# Shell size and exchange statistics of a carbon atom from three entropies

## The problem

A model carbon atom, taken as a species in a process plasma, consists of a closed core with a single state and one open shell. The shell offers $d$ one-particle states, spin included, and holds $N$ electrons. The model has three premises: $d$ is the same for all three charge states in the table, no other shell takes part, and all $g_N$ states of the $N$ electrons are equally populated. The molar electronic entropy is then

$$s_N=R\ln g_N ,$$

where $R$ is the gas constant.

The following values were made for this exercise and rounded as data are. Their errors are taken to be independent, with zero mean and a standard uncertainty $u_s$ of 0.2 J/(mol K) each.

| Species | $N$ | $s_N$ in J/(mol K) | $e^{s_N/R}$ |
|---|---|---|---|
| C⁺ | 1 | 15.0 | 6.07 |
| C | 2 | 22.4 | 14.79 |
| C⁻ | 3 | 25.0 | 20.22 |

The task is to find $d$, to decide whether the electrons count as bosons, fermions or distinguishable particles, and to attach uncertainties to the answers. We write $y_N=s_N/R$, with uncertainty $\varepsilon=u_s/R=0.0241$, and propagate errors to first order.

## The forward model: counting by a trace

Without a symmetry requirement, the product states $|i_1\dots i_N\rangle$, each label running from 1 to $d$, form a basis. Distinguishable particles therefore have $d^N$ states.

A permutation $\sigma$ acts through the operator $P_\sigma$, which moves the label in position $k$ to position $\sigma(k)$. A product state contributes 1 to $\operatorname{Tr}P_\sigma$ if it is left unchanged, and 0 otherwise. It is unchanged when its labels are constant along each cycle of $\sigma$, which leaves one free label per cycle:

$$\operatorname{Tr}P_\sigma=d^{\,c(\sigma)} .$$

Here $c(\sigma)$ is the number of cycles, those of length one included.

The symmetrisation postulate requires $P_\sigma\psi=\psi$ for bosons and $P_\sigma\psi=\operatorname{sgn}(\sigma)\,\psi$ for fermions, for every $\sigma$. A cycle of length $m$ is a product of $m-1$ transpositions, so $\operatorname{sgn}\sigma=(-1)^{N-c(\sigma)}$. Both cases are covered by

$$\Pi_\eta=\frac1{N!}\sum_\sigma\eta^{\,N-c(\sigma)}P_\sigma ,$$

with $\eta=+1$ for the symmetriser $S$ and $\eta=-1$ for the antisymmetriser $A$.

Multiplying $\Pi_\eta$ by a permutation operator reorders the sum and yields the factor that the postulate demands. Hence $\Pi_\eta$ maps any state to an allowed one, and it leaves allowed states unchanged. It is a projector, with eigenvalues 0 and 1, so its trace counts the allowed states:

$$g_N=\frac1{N!}\sum_\sigma\eta^{\,N-c(\sigma)}d^{\,c(\sigma)} .$$

To evaluate the sum, add particle $N$ to a permutation of $N-1$ particles. It either forms its own cycle, giving a factor $d$, or enters an existing cycle behind one of the $N-1$ others, giving a factor $\eta$ for each choice. The sum is thus multiplied by $d+(N-1)\eta$, and induction gives

$$g_N=\frac1{N!}\prod_{j=0}^{N-1}(d+j\eta). \tag{1}$$

The two cases are

$$\operatorname{Tr}S=\binom{d+N-1}{N},\qquad \operatorname{Tr}A=\binom dN .$$

For the inversion we let $d$ and $\eta$ in (1) be real fit parameters. The value $\eta=0$ gives $d^N/N!$. The value $\eta=d$ gives the distinguishable count $d^N$, which we test first.

## Step 1: test for distinguishable particles

If $g_N=d^N$, then $y_2-2y_1=0$ whatever the value of $d$. The uncertainty of this combination is $\sqrt{1+4}\,\varepsilon$. The data give

$$y_2-2y_1=-0.914\pm0.054,$$

which is 17 standard uncertainties from zero. We reject the distinguishable count.

## Step 2: what the neutral atom leaves open

For $N=2$, equation (1) reads $2g_2=d(d+\eta)$. Its positive root and the uncertainty of that root at fixed $\eta$ are

$$d=\frac{\sqrt{\eta^2+8g_2}-\eta}{2},\qquad u_d=\frac{2g_2\,\varepsilon}{\sqrt{\eta^2+8g_2}} .$$

Bosons would need $d=4.96\pm0.07$ and fermions $d=5.96\pm0.07$. Each value lies within one standard uncertainty of an integer.

Better precision cannot remove this ambiguity. The binomial formulas show that $N$ bosons in $d$ states have the same count as $N$ fermions in $d+N-1$ states, so a second particle number is needed.

## Step 3: invert two entropies

With $g_1=d$ and $2g_2=d(d+\eta)$, the parameters follow directly:

$$d=g_1,\qquad \eta=\frac{2g_2}{g_1}-g_1 .$$

An error $\delta y_N$ changes a count by $\delta g_N=g_N\,\delta y_N$. Differentiating and using $2g_2/g_1=d+\eta$ gives

$$\delta d=d\,\delta y_1,\qquad \delta\eta=(d+\eta)\,\delta y_2-(2d+\eta)\,\delta y_1 .$$

Independent errors add in quadrature:

$$u_d=d\,\varepsilon,\qquad u_\eta=\varepsilon\sqrt{(d+\eta)^2+(2d+\eta)^2}. \tag{2}$$

The data yield

$$d=6.07\pm0.15,\qquad \eta=-1.20\pm0.29.$$

The entropy of C⁺ supplies 83 % of the variance of $\eta$, so improving it gains more than improving that of the neutral atom. An offset $b$ common to $y_1$ and $y_2$, which (2) does not include, would shift $\eta$ by $-d\,b$.

## Step 4: fit all three entropies

We minimise

$$\chi^2=\frac1{\varepsilon^2}\sum_{N=1}^3\,(y_N-\ln g_N)^2 .$$

Put $t=\eta/d$, with $d>0$ and $t>-1/2$ so that all three counts are positive, and define

$$z_N(t)=y_N+\ln N!-\sum_{j=0}^{N-1}\ln(1+jt).$$

Each residual becomes $z_N-N\ln d$. At fixed $t$, the best value is $\ln d=\sum_N Nz_N/14$, since $\sum_N N^2=14$. What remains is a search in one variable:

$$\varepsilon^2\chi^2(t)=\sum_N z_N^2-\frac1{14}\Big(\sum_N Nz_N\Big)^2 .$$

The minimum lies at $t=-0.163$, where $\chi^2=0.71$ for one degree of freedom.

To carry the errors through, let $J$ be the $3\times2$ matrix of derivatives of $\ln g_N$ at the minimum. From (1), its columns are

$$J_{N,d}=\sum_{j=0}^{N-1}\frac1{d+j\eta},\qquad J_{N,\eta}=\sum_{j=0}^{N-1}\frac j{d+j\eta}.$$

For the linearised model, the normal equations give

$$\begin{pmatrix}\delta d\\ \delta\eta\end{pmatrix}=(J^{\mathsf T}J)^{-1}J^{\mathsf T}\,\delta y .$$

The covariance of $\delta y$ is $\varepsilon^2$ times the identity, so the covariance of the parameters is $\varepsilon^2(J^{\mathsf T}J)^{-1}$. The result is

$$d=5.98\pm0.10,\qquad \eta=-0.98\pm0.10,$$

with a correlation coefficient of -0.94. The third entropy reduces $u_\eta$ by a factor of 2.9.

The fermion value $\eta=-1$ lies within one standard uncertainty of the fit. The values 0 and $+1$ lie 10 and 20 standard uncertainties away.

The three curves in the figure nearly meet at the fermion value $\eta=-1$, close to the fitted $d=5.98$, and lie well apart at the boson value $\eta=+1$. Each shows the $d$ that (1) requires at a given $\eta$ to reproduce one entropy, held at its tabulated value. No single curve fixes $\eta$; that of C⁻ is the steepest, so adding it locates the crossing more sharply.

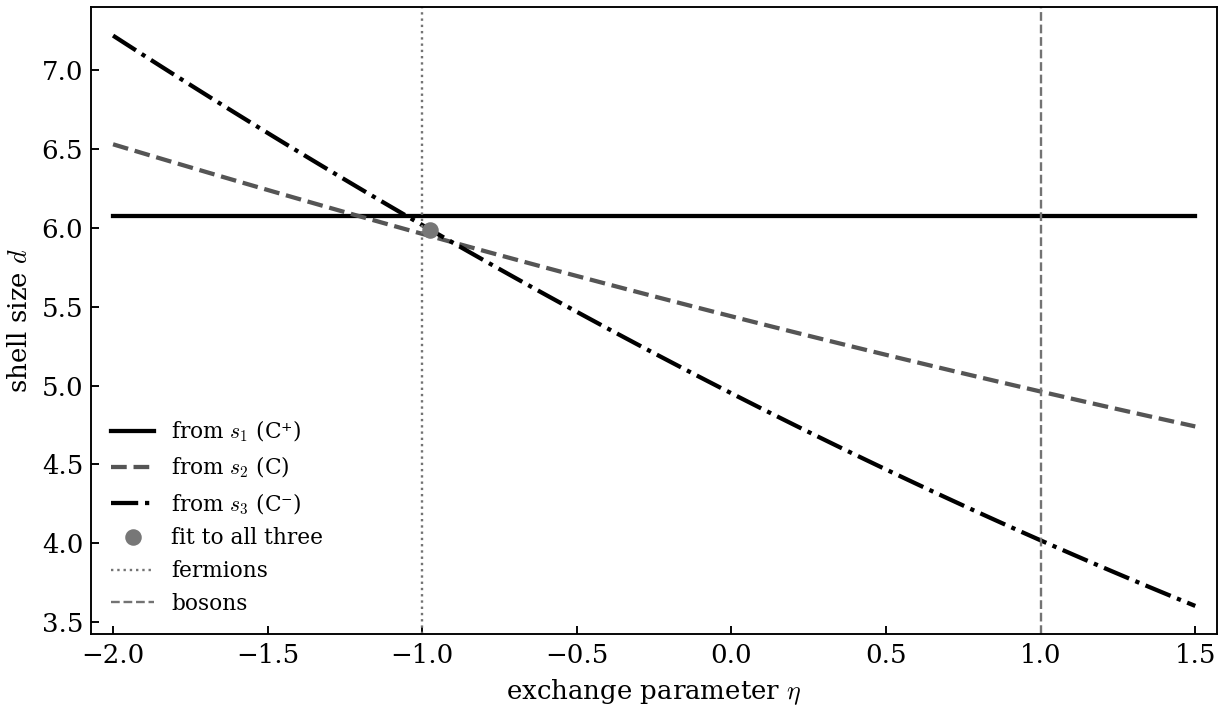

## Step 5: identify the shell

The data select fermions with $d=6$. A shell of spin-1/2 particles with orbital angular momentum $\ell$ has $d=2(2\ell+1)$, so $\ell=1$. The neutral atom therefore has the configuration $p^2$, with 15 states.

For this $d$, the competing counts are:

| $N$ | Fermions | $d^N/N!$ | Bosons | Distinguishable |
|---|---|---|---|---|
| 2 | 15 | 18 | 21 | 36 |
| 3 | 20 | 36 | 56 | 216 |

The fermion counts give entropies of 14.90, 22.52 and 24.91 J/(mol K) for $N=1$, 2 and 3. Each lies within $u_s$ of its datum.

## How the inference weakens as $d$ grows

For $\eta=\pm1$, expanding the product in (1) gives

$$g_N=\frac{d^N}{N!}\,(1\pm x+r),\qquad x=\frac{N(N-1)}{2d},$$

with the upper sign for bosons. The terms of order $k$ in $1/d$ sum to at most $x^k/k!$ in magnitude, so the remainder obeys $|r|\le e^x-1-x$. For $d\gg N^2$, both counts thus tend to $d^N/N!$, with relative correction $\pm N(N-1)/(2d)$.

The sign of $\eta$ has to be read from this shrinking correction, and (2) accordingly gives $u_\eta\simeq\sqrt5\,d\,\varepsilon$ at large $d$. To separate $\eta=-1$ from $\eta=0$ by three standard uncertainties using $s_1$ and $s_2$, the data must satisfy

$$u_s\le\frac{R}{3\sqrt{(d-1)^2+(2d-1)^2}} .$$

The limit is 0.23 J/(mol K) for the $p$ shell. For a model system with 1000 one-particle states it falls to 0.0012 J/(mol K).